# Choosing a pulse length from population curves

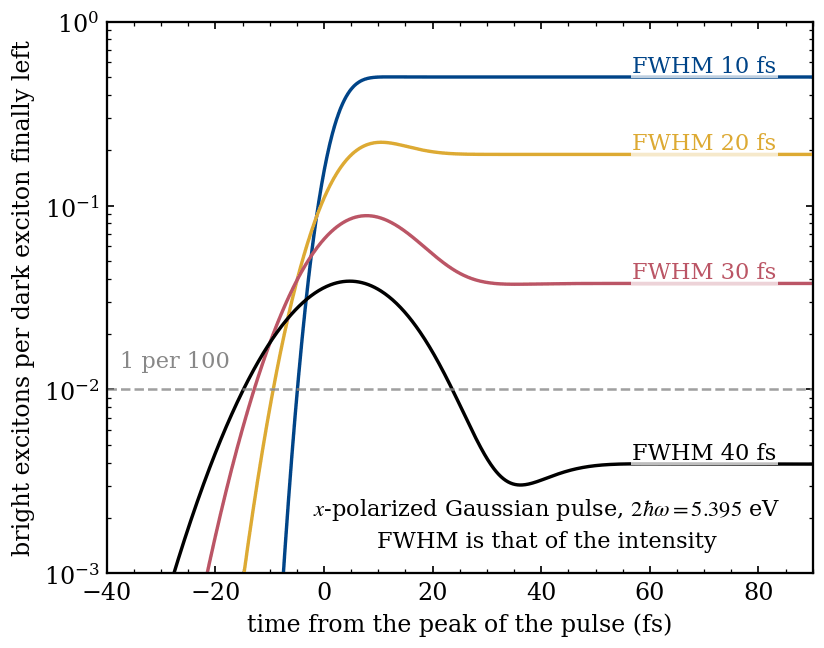

Purpose: fill a dark exciton by two-photon absorption with the shortest pulse that leaves at most one bright exciton per hundred dark ones. The curves are calculated for a model honeycomb sheet and a weak pulse, without decay or dephasing.

## Read the end, not the hump

Every curve is divided by the final dark population, so only its flat right end is the ratio left behind. The black hump rises above the dashed line, yet its plateau meets the target. Most of that bright population exists only while the pulse drives it, and is returned as the field fades.

## Interpolate in the square of the duration

The pulse is tuned to the dark level; the bright one lies 0.088 eV higher, in the tail of the two-photon spectrum. For a Gaussian pulse of duration $T$ (FWHM), the logarithm of the plateau falls linearly with $T^2$.

On the logarithmic axis, measure two drops from the 30 fs plateau: $d$ to the dashed line and $D$ to the 40 fs plateau. Since $40^2-30^2=700$,

$$T^2=\left(900+700\,\frac{d}{D}\right)\ \text{fs}^2.$$

Your two lengths should give $T\approx36$ fs. Set 37 fs for a little margin.